# Numerical broadening of sectional condensation

## Premises and the growth speed

I follow a parcel of reactor gas of fixed volume that carries spherical particles of diameter $d$. Vapour molecules attach to the particle surface at a net rate $J$ per unit area, and each adds a volume $v$ to the particle. I take $J$ to be positive, the same for every particle size, and constant in time. Nucleation, coagulation, evaporation to nothing and wall loss are left out, so the number of particles in the parcel is conserved.

The volume balance of one particle is

$$
\frac{d}{dt}\left(\frac{\pi d^3}{6}\right)=Jv\,\pi d^2 .
$$

The left side equals $(\pi d^2/2)\,\dot d$. Dividing by $\pi d^2/2$ gives

$$
\dot d = G = 2Jv .
$$

Under these premises every diameter therefore grows at the same constant speed $G$. The particles keep their differences in diameter, and the whole size distribution moves rigidly.

Let $n(d,t)\,\mathrm{d}d$ be the number of particles in the parcel with diameters between $d$ and $d+\mathrm{d}d$. Conservation of number along the size axis reads

$$
\frac{\partial n}{\partial t}+G\frac{\partial n}{\partial d}=0,
\qquad
n(d,t)=n(d-Gt,0).
$$

No particles enter at $d=0$, so I set $n(d,0)=0$ for $d<0$. The exact solution raises the mean diameter by $Gt$ and leaves the variance unchanged. Any change of variance in the computed distribution is then an error of the computation.

## From the balance to the sectional update

I divide the diameter axis into sections of equal width $h$. Section $i=0,1,2,\dots$ runs from $ih$ to $(i+1)h$, its centre is $d_i=(i+\tfrac12)h$, and it holds $N_i$ particles. Integrating the conservation law over the section gives

$$
\frac{dN_i}{dt}=G\,n(ih,t)-G\,n((i+1)h,t).
$$

This is still exact, but it needs the density at the section boundaries, and I store only section numbers. Because $G>0$, the particles that cross the boundary $ih$ come from section $i-1$. First-order upwind transfer therefore uses the mean density of that section:

$$
n(ih,t)\;\to\;\frac{N_{i-1}}{h}.
$$

The explicit scheme holds this value at its start-of-step level for a time $\Delta t$. With the Courant number

$$
c=\frac{G\,\Delta t}{h},
$$

the update from step $k$ to step $k+1$ is

$$
N_i^{k+1}=(1-c)N_i^k+c\,N_{i-1}^k,\qquad N_{-1}^k=0 .
$$

A fraction $c$ of each section moves up by one section, and a fraction $1-c$ stays. I take $0\le c\le1$, so both fractions are non-negative. The initial distribution occupies finitely many sections, and I provide enough empty sections above them that nothing leaves the grid during the run.

## What I compare

Section numbers alone do not say where particles sit inside a section. I fix this with a shape $\varphi(x)$ of unit integral and zero mean, confined to $|x|\le h/2$, and use it for every section at every time:

$$
n_h^k(d)=\sum_i N_i^k\,\varphi(d-d_i).
$$

The shape can be a spike at the centre or a uniform spread over the section. If its variance is $\sigma_\varphi^2$, the variance of $n_h^k$ is the variance of the occupied centres plus $\sigma_\varphi^2$. For the uniform spread $\sigma_\varphi^2=h^2/12$. This part is the same at every step and cancels from the change of variance.

The reference is the rigid translation of the same initial sectional distribution,

$$
n_{\rm ex}(d,t)=n_h^0(d-Gt).
$$

The comparison thus isolates the error of the transfer. If the initial section numbers came from some other continuous distribution, that replacement shifted the variance once, at $t=0$. Exact translation carries this initial difference along unchanged.

## One step

Angle brackets denote number-weighted averages over the section centres. First I check the total number $M=\sum_iN_i$. Summing the update over $i$ gives $M^{k+1}=(1-c)M^k+cM^k=M^k$.

For any function $f$ of diameter, I multiply the update by $f(d_i)$, sum over $i$, and rename $i-1$ as $i$ in the second term. Since $d_{i+1}=d_i+h$, this gives

$$
\langle f(d)\rangle^{k+1}=(1-c)\langle f(d)\rangle^k+c\,\langle f(d+h)\rangle^k .
$$

With $f=d$ the mean $\mu$ obeys

$$
\mu^{k+1}=\mu^k+ch=\mu^k+G\,\Delta t .
$$

The scheme moves the mean by the correct distance. With $f=d^2$ I get

$$
\langle d^2\rangle^{k+1}=\langle d^2\rangle^k+2ch\,\mu^k+ch^2 .
$$

The variance is $\sigma^2=\langle d^2\rangle-\mu^2$. Subtracting the square of the new mean,

$$
\begin{aligned}
(\sigma^2)^{k+1}
&=\langle d^2\rangle^k+2ch\,\mu^k+ch^2-(\mu^k)^2-2ch\,\mu^k-c^2h^2\\
&=(\sigma^2)^k+c(1-c)h^2 .
\end{aligned}
$$

The terms with $\mu^k$ cancel. The added variance therefore depends neither on the shape of the distribution nor on its position.

The uniform shape shows where the error enters. If particles fill a section uniformly, rigid translation by $ch$ carries exactly the fraction $c$ into the next section. The section numbers after that first step are correct. The error comes from spreading the two fractions evenly over their sections again. The translated block has variance $h^2/12$, whereas the two refilled sections together have variance $h^2/12+c(1-c)h^2$.

## Many steps

After $K$ equal steps the time is $t=K\Delta t$, and the one-step increments add up:

$$
s^2\equiv(\sigma^2)^K-(\sigma^2)^0=Kc(1-c)h^2 .
$$

The total displacement is $Kch=KG\,\Delta t=Gt$. Replacing $Kch$ by $Gt$ gives the result

$$
\boxed{\,s^2=G\,t\,h\left(1-\frac{G\,\Delta t}{h}\right)\,}
$$

No expansion in $h$ or $\Delta t$ has been used. Under the stated premises the formula is an identity for any number of steps.

## The whole error distribution

The variance can be placed within a stronger statement. Let $E$ shift the list of section numbers up by one section, $(EN)_i=N_{i-1}$. One step is multiplication by $(1-c)+cE$. The identity commutes with $E$, so the binomial theorem applies to $K$ steps:

$$
N_i^K=\sum_{m=0}^{K}w_m\,N_{i-m}^0,
\qquad
w_m=\binom{K}{m}c^m(1-c)^{K-m}.
$$

The index $m$ counts how many of the $K$ steps moved a particle up. Inserting this into the definition of $n_h^K$ and using $d_i=d_{i-m}+mh$,

$$
n_h^K(d)=\sum_m w_m\,n_h^0(d-mh)=\sum_m w_m\,n_{\rm ex}(d-z_m,t),
$$

$$
z_m=mh-Gt=(m-Kc)h .
$$

The computed distribution is the exact translated one, convolved with a binomial distribution of displacement errors $z_m$. The binomial mean is $Kc$, so the errors have zero mean. The binomial variance is $Kc(1-c)$, so the errors have variance $Kc(1-c)h^2=s^2$. This confirms the moment calculation by a second route.

The range of $c$ now has a clear meaning. For $0\le c\le1$ all $w_m$ are non-negative and sum to one, and the convolution is a genuine broadening. For $c>1$ the moment algebra still holds, but one step from a single occupied section leaves the negative number $(1-c)N_i$ there. The result is then no longer a particle distribution. I therefore state the broadening law for $0\le c\le1$.

## Choice of step and section width

At $c=1$ every particle moves up by one section per step. The scheme then reproduces the translation, and $s^2=0$.

For a fixed time and section width, $c=Gt/(Kh)$, and the result becomes

$$
s^2=Gth-\frac{(Gt)^2}{K},\qquad K\ge\frac{Gt}{h}.
$$

This increases with $K$. Shortening the time step at fixed $h$ makes the broadening larger, and for $K\to\infty$ it tends to $Gth$.

At fixed $c$ and $t$, $s^2$ is proportional to $h$. To halve the standard deviation $s$ I must divide $h$ by four. Over a fixed diameter range this takes four times as many sections and four times as many steps, hence sixteen times as many section updates.

The one-step result also covers unequal steps with Courant numbers $c_k$ between 0 and 1:

$$
s^2=h^2\sum_{k=1}^{K}c_k(1-c_k).
$$

Suppose I write $Gt=(q+r)h$ with $q$ a whole number and $0\le r<1$. I can take $q$ steps with $c_k=1$ and one final step with $c_k=r$. The added variance is then $r(1-r)h^2\le h^2/4$, however long the growth lasts.

## The equivalent diffusion

I can also express the broadening as diffusion along the diameter axis. Let a smooth density $n$ satisfy the update at all $d$, and let $h\to0$ at fixed $c$, so that $\Delta t=ch/G$ is of order $h$. The update reads

$$
\frac{n(d,t+\Delta t)-n(d,t)}{\Delta t}=-G\,\frac{n(d,t)-n(d-h,t)}{h}.
$$

Taylor expansion of both sides gives

$$
\frac{\partial n}{\partial t}+\frac{\Delta t}{2}\frac{\partial^2n}{\partial t^2}
=-G\frac{\partial n}{\partial d}+\frac{Gh}{2}\frac{\partial^2n}{\partial d^2}+O(h^2).
$$

To leading order $\partial n/\partial t=-G\,\partial n/\partial d$. Differentiating once more in time gives $\partial^2n/\partial t^2=G^2\,\partial^2n/\partial d^2+O(h)$. I insert this in the term that already carries $\Delta t$:

$$
\frac{\partial n}{\partial t}+G\frac{\partial n}{\partial d}
=D\frac{\partial^2n}{\partial d^2}+O(h^2),
\qquad
D=\frac{Gh}{2}(1-c).
$$

The first part of $D$ comes from the upwind difference in size. The explicit time difference subtracts the second part, which explains why a longer step reduces the broadening.

If I drop the $O(h^2)$ remainder, multiply by $(d-\mu)^2$, and integrate by parts with a density that vanishes at the ends, I find $d\sigma^2/dt=2D$. Over a time $t$ this gives $2Dt=Gth(1-c)$. The truncated equation thus has the same added variance as the scheme.

## Effect on the condensed volume

Particle volume follows the third power of diameter, so a symmetric-looking error in diameter need not cancel in volume. Let $X$ be the diameter in the exact translated distribution, with mean $\mu_t=\mu^0+Gt$, and let $Z$ be the displacement error. The weights $w_m$ do not depend on the starting section, so $X$ and $Z$ are independent. With $\langle Z\rangle=0$,

$$
\langle(X+Z)^3\rangle-\langle X^3\rangle
=3\mu_t s^2+\langle Z^3\rangle .
$$

For the last term I consider one step. The error is $(1-c)h$ with probability $c$ and $-ch$ with probability $1-c$. Its third moment is

$$
h^3\left[c(1-c)^3-(1-c)c^3\right]=h^3c(1-c)(1-2c).
$$

Third central moments of independent contributions add. After $K$ steps $\langle Z^3\rangle=Kc(1-c)(1-2c)h^3=s^2h(1-2c)$. The excess in the mean cubed diameter is

$$
\Delta\langle d^3\rangle=s^2\left[3\mu_t+h(1-2c)\right].
$$

The smallest section centre is $h/2$, so $\mu_t\ge h/2$. The bracket is then at least $3h/2-h=h/2$. For $0<c<1$ and $t>0$ the computed particle volume is therefore larger than that of the exact translation. The total excess in the parcel is $(\pi/6)M\,\Delta\langle d^3\rangle$. The scheme conserves particle number and gives the correct mean diameter, yet it condenses too much material.

## Titania particles at Courant number 0.9

I apply the formulas to a model population of spherical titania particles with an assumed diameter growth speed of 50 nm/s. The sections are 5 nm wide, and I advance the population by 20 steps at $c=$ 0.9. The time step is

$$
\Delta t=\frac{ch}{G},
$$

which is 0.0900 s. The growth time is 1.80 s, and the displacement $Gt$ is 90 nm.

Initially sections 1, 2 and 3 hold the number fractions 1/4, 1/2 and 1/4. I place the particles at the section centres. The initial mean diameter is 12.5 nm, and the initial variance is $h^2/2$, or 12.5 nm². Sections 0 to 24 suffice, because the highest occupied section can rise from 3 to at most 23.

The added variance follows from the boxed result:

$$
s^2=Gth(1-c),
$$

which is 45 nm². I compare this with direct marching of the section numbers:

| Quantity | Exact translation | Sectional scheme |
|---|---:|---:|
| Mean diameter (nm) | 102.5 | 102.5 |
| Variance (nm²) | 12.5 | 57.5 |
| Standard deviation (nm) | 3.54 | 7.58 |
| Number fraction in section 20 | 1/2 | 0.258 |
| Number fraction in sections 19 to 21 | 1 | 0.683 |

The means agree, and the variances differ by $s^2$. Even at this Courant number the standard deviation more than doubles. The mean particle volume exceeds that of the exact translation by 1.26 %.

The displacement equals 18 whole sections. The same number of steps at $c=1$ would therefore reach the same time without any broadening. At $c=1/2$, with the same time and section width and a grid extended upwards as needed, the run would take 36 steps. The added standard deviation would then be 15 nm, compared with 6.71 nm at $c=$ 0.9.

The added standard deviation falls ever more steeply as the Courant number approaches 1, and sections a quarter as wide halve it at every $c$ below 1. The curves show $s$ from the boxed result against $c$ for section widths of 5 nm and 1.25 nm, with the displacement $Gt$ held at 90 nm.

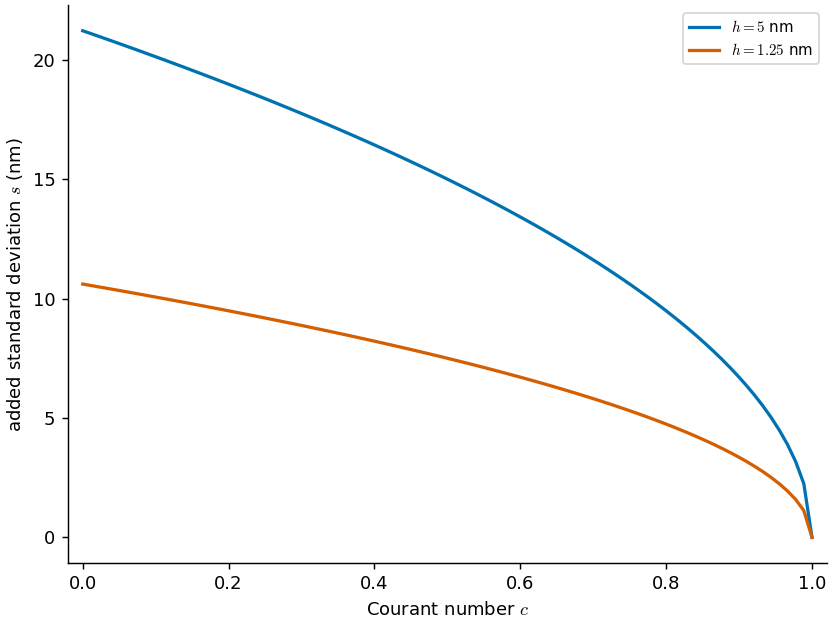

